Margin comments on the constant-resistance T-coil

THE RESULT. The pad of a wideband sampling-converter input in SiGe technology is modelled by one capacitance C, which lumps the ESD devices and the sampler. A T-coil carries C at its centre tap. One end of the coil is the pad node, the other end is terminated by R to ground, and a bridge capacitance C_B joins the two ends. The input impedance at the pad node equals R at every frequency when each half-inductance L, the coupling k = M/L and C_B are

L = (R²C/4)(1 + 1/(4ζ²))
k = (4ζ² − 1)/(4ζ² + 1)
C_B = C/(16ζ²)

Here ζ > 0 is the damping ratio of the response at the tap. For ζ = 1/√2 the tap has the half-power bandwidth ω = 2√2/(RC).

COMMENT 1: signs and symbols. Voltages are Laplace transforms with zero initial conditions, measured to ground: V1 at the pad node, V2 at the terminated end, Vt at the tap. The current J1 flows through the first half from pad node to tap, and J2 through the second half from tap to terminated end. M is positive when the fluxes of a through-current J1 = J2 aid each other. For halves L1 and L2,

V1 − Vt = s(L1 J1 + M J2)
Vt − V2 = s(M J1 + L2 J2)

With this sign the series inductance from end to end is (L1 + M) + (L2 + M). Coupling is taken as imperfect, M² < L1 L2.

FIRST DERIVATION: even and odd excitation

COMMENT 2: why two impedances suffice. Take equal halves, L1 = L2 = L, and remove the termination for the moment. Let I1 and I2 be the currents entering the two ends from outside. The network looks the same from both ends, so its equations separate into

V1 + V2 = Ze (I1 + I2)
V1 − V2 = Zo (I1 − I2)

All current that enters leaves through C, hence Vt = (I1 + I2)/(sC).

Even case, I1 = I2 = I. The ends have equal voltage and the bridge carries no current. The coil currents are J1 = I and J2 = −I, so each half drops s(L − M)I. The tap stands at 2I/(sC). Therefore

Ze = s(L − M) + 2/(sC)

Odd case, I1 = −I2 = I. The tap stands at zero. With V1 = −V2 = V, the coil carries V/(s(L + M)) and the bridge carries sC_B(V1 − V2) = 2sC_B V. Therefore

Zo = s(L + M)/(1 + 2s²(L + M)C_B)

COMMENT 3: the matching condition, with its algebra. Put Z11 = (Ze + Zo)/2 and Z12 = (Ze − Zo)/2. The termination imposes V2 = −R I2, which gives

Zin = Z11 − Z12²/(Z11 + R)
Zin − R = (Z11² − Z12² − R²)/(Z11 + R) = (Ze Zo − R²)/(Z11 + R)

So Zin = R for all s exactly when Ze Zo = R² for all s. Inserting the two impedances and clearing the denominator,

(L + M)(2 + s²(L − M)C) = R²C (1 + 2s²(L + M)C_B)

Equal powers of s must agree:

s⁰: L + M = R²C/2
s²: L − M = 2R²C_B

These are two conditions on three elements. One freedom remains, and the response at the tap gives it a name.

COMMENT 4: where ζ enters. In the matched network V1 = R I1 and V2 = −R I2, so the even equation reads R(I1 − I2) = Ze(I1 + I2). Solving for I2 gives

I1 + I2 = 2R I1/(R + Ze)

and the tap voltage follows:

Vt/V1 = 2/(sC(R + Ze)) = 1/(1 + sRC/2 + s²(L − M)C/2)

Compare the denominator with 1 + 2ζs/ωn + s²/ωn². The linear term gives ωn = 4ζ/(RC). The quadratic term then gives L − M = 2/(Cωn²) = R²C/(8ζ²). Half the sum and half the difference of L + M and L − M are

L = (R²C/4)(1 + 1/(4ζ²))
M = (R²C/4)(1 − 1/(4ζ²))

Their ratio is k = (4ζ² − 1)/(4ζ² + 1), and C_B = (L − M)/(2R²) = C/(16ζ²). This is the stated result.

SECOND DERIVATION: assume the match and solve the node equations

COMMENT 5: what the match says about the tap. Now leave L1 and L2 free and keep the termination in place. The bridge current is B = sC_B(V1 − V2). The three nodes give

I1 = J1 + B
V2/R = J2 + B
J1 − J2 = sC Vt

Suppose V1 = R I1. Subtracting the second node equation, multiplied by R, removes the bridge current:

V1 − V2 = R(J1 − J2) = sRC Vt

Write Λ = (L1 + M) + (L2 + M) and Δ = L1 L2 − M². The sum of the two coil equations, divided by s, is

(L1 + M)J1 + (L2 + M)J2 = RC Vt

Together with J1 − J2 = sC Vt this fixes both currents:

J1 = C Vt (R + s(L2 + M))/Λ
J2 = C Vt (R − s(L1 + M))/Λ

COMMENT 6: the second expression for V1 + V2. Subtracting the coil equations gives

V1 + V2 = 2Vt + s((L1 − M)J1 − (L2 − M)J2)
= 2Vt + sC Vt (R(L1 − L2) + 2sΔ)/Λ

Adding the node equations gives

V1 + V2 = R(J1 + J2 + 2B)
= RC Vt (2R + s(L2 − L1))/Λ + 2s²R²C C_B Vt

For real s > 0 a driven network has Vt ≠ 0: with Vt = 0 the relations above force J1 = J2 = 0, B = 0 and hence I1 = 0. Equate the two expressions, divide by Vt and multiply by Λ/2:

(Λ − R²C) + sRC(L1 − L2) + s²C(Δ − R²C_B Λ) = 0

A polynomial that vanishes for all s > 0 has zero coefficients:

s⁰: Λ = R²C
s¹: L1 = L2
s²: Δ = R²C_B Λ

The equality of the halves is thus a consequence of the match. With L1 = L2 = L, Λ = 2(L + M) and Δ = (L + M)(L − M), the other two lines become L + M = R²C/2 and L − M = 2R²C_B.

COMMENT 7: the converse. The match was a hypothesis, so the steps must also run backwards. Let the three conditions hold, choose any Vt, and build J1, J2, V1 and V2 from the formulas above. Every coil and node equation is then satisfied with V1 = R I1. For s > 0 the nodal admittance matrix is positive definite, so this is the one solution for its I1. Hence Zin = R for s > 0, and a rational function that is constant there is constant for all s.

COMMENT 8: the element values again. With Δ/Λ = R²C_B and L1 = L2, the sum is V1 + V2 = 2Vt(1 + s²R²C C_B), and the difference is sRC Vt. Half of each, added, gives

V1 = Vt (1 + sRC/2 + s²R²C C_B)

Comparison with the damped form gives ωn = 4ζ/(RC) and C_B = 1/(R²Cωn²) = C/(16ζ²). Then L − M = R²C/(8ζ²), and with L + M = R²C/2 the stated L and k follow.

CONSEQUENCES

COMMENT 9: bandwidth, and compared with what. Put x = ω/ωn. Then

|Vt/V1|² = 1/((1 − x²)² + 4ζ²x²)

and the half-power point is x² = 1 − 2ζ² + √((1 − 2ζ²)² + 1). For ζ = 1/√2 the response is 1/(1 + x⁴), so x = 1 and ω = ωn = 2√2/(RC).

The reference 1/(RC) belongs to C in parallel with a single R, driven by a current source. A source with internal resistance R puts R/2 across the bare capacitance, whose bandwidth is then 2/(RC). With the T-coil, the same source sees R and delivers half its open-circuit voltage to the pad node at every frequency, so the tap keeps 2√2/(RC). The gain over the bare pad is 2√2 for current drive and √2 for a matched source.

COMMENT 10: the choice ζ = √3/2. The group delay from pad node to tap is

τ = (2ζ/ωn)(1 + x²)/(1 + (4ζ² − 2)x² + x⁴)

At low frequency it is RC/2 for every ζ. For ζ = √3/2 the fraction becomes 1 − x⁴/(1 + x² + x⁴), so its deviation from one starts at fourth order. The elements are L = R²C/3, k = 1/2 and C_B = C/12, and the bandwidth is 2.72 times 1/(RC), less than for ζ = 1/√2.

COMMENT 11: the terminated end. Half the sum minus half the difference gives

V2/V1 = (1 − sRC/2 + s²R²C C_B)/(1 + sRC/2 + s²R²C C_B)

At s = jω numerator and denominator are complex conjugates, so |V2| = |V1|. The low-pass response belongs to the tap; the termination receives an all-pass response.

COMMENT 12: a model pad in numbers. Take R = 50 Ω and an assumed C = 200 fF. For ζ = 1/√2 the elements are L = 3R²C/8 = 0.188 nH per half, k = 1/3 and C_B = C/8 = 25 fF. With a matched source the bandwidth at the tap is 45.0 GHz, against 31.8 GHz for the bare pad.

How does the voltage across C fall with frequency, with and without the T-coil? The plot shows its magnitude relative to the low-frequency value for a matched source, with R = 50 Ω, C = 200 fF and, for the T-coil, ζ = 1/√2. The T-coil response stays flat for longer and reaches the half-power level at a higher frequency, but then falls more steeply and drops below that of the bare pad at 63.7 GHz.

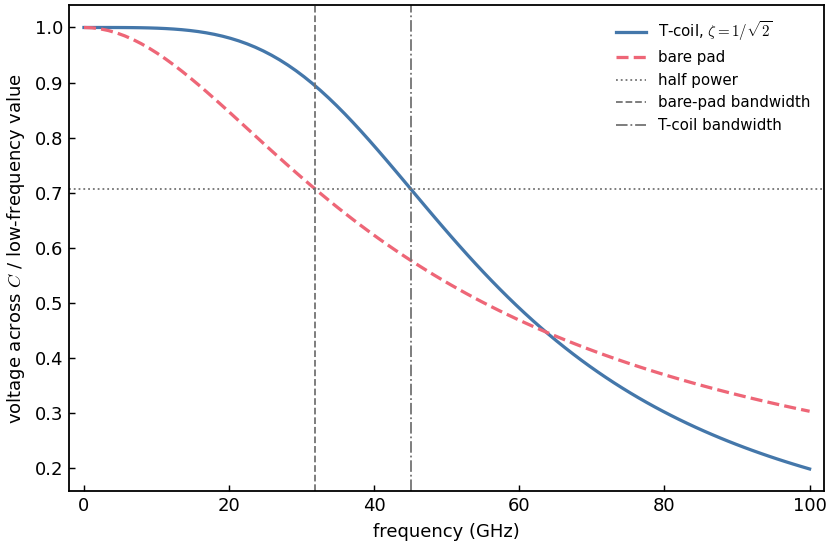

The bare pad with its termination has the reflection coefficient −sRC/(2 + sRC). At ω = 2√2/(RC) its magnitude is √(2/3) = 0.816; the ideal T-coil makes it zero.

WHAT EACH ROUTE ASSUMES

Both routes assume linear, time-invariant, lumped elements: a constant C, lossless coils with imperfect coupling, no capacitance besides C and C_B, and a purely resistive termination R. The bandwidth of the tap voltage in both drives follows from these premises.

The first route also assumes equal halves from the start. The separation into even and odd excitation rests on that symmetry. In return, its condition Ze Zo = R² is necessary and sufficient in one step.

The second route assumes no symmetry and derives it. It takes the match as a hypothesis, so it needs Vt ≠ 0 for the division and the uniqueness of the network solution for the converse.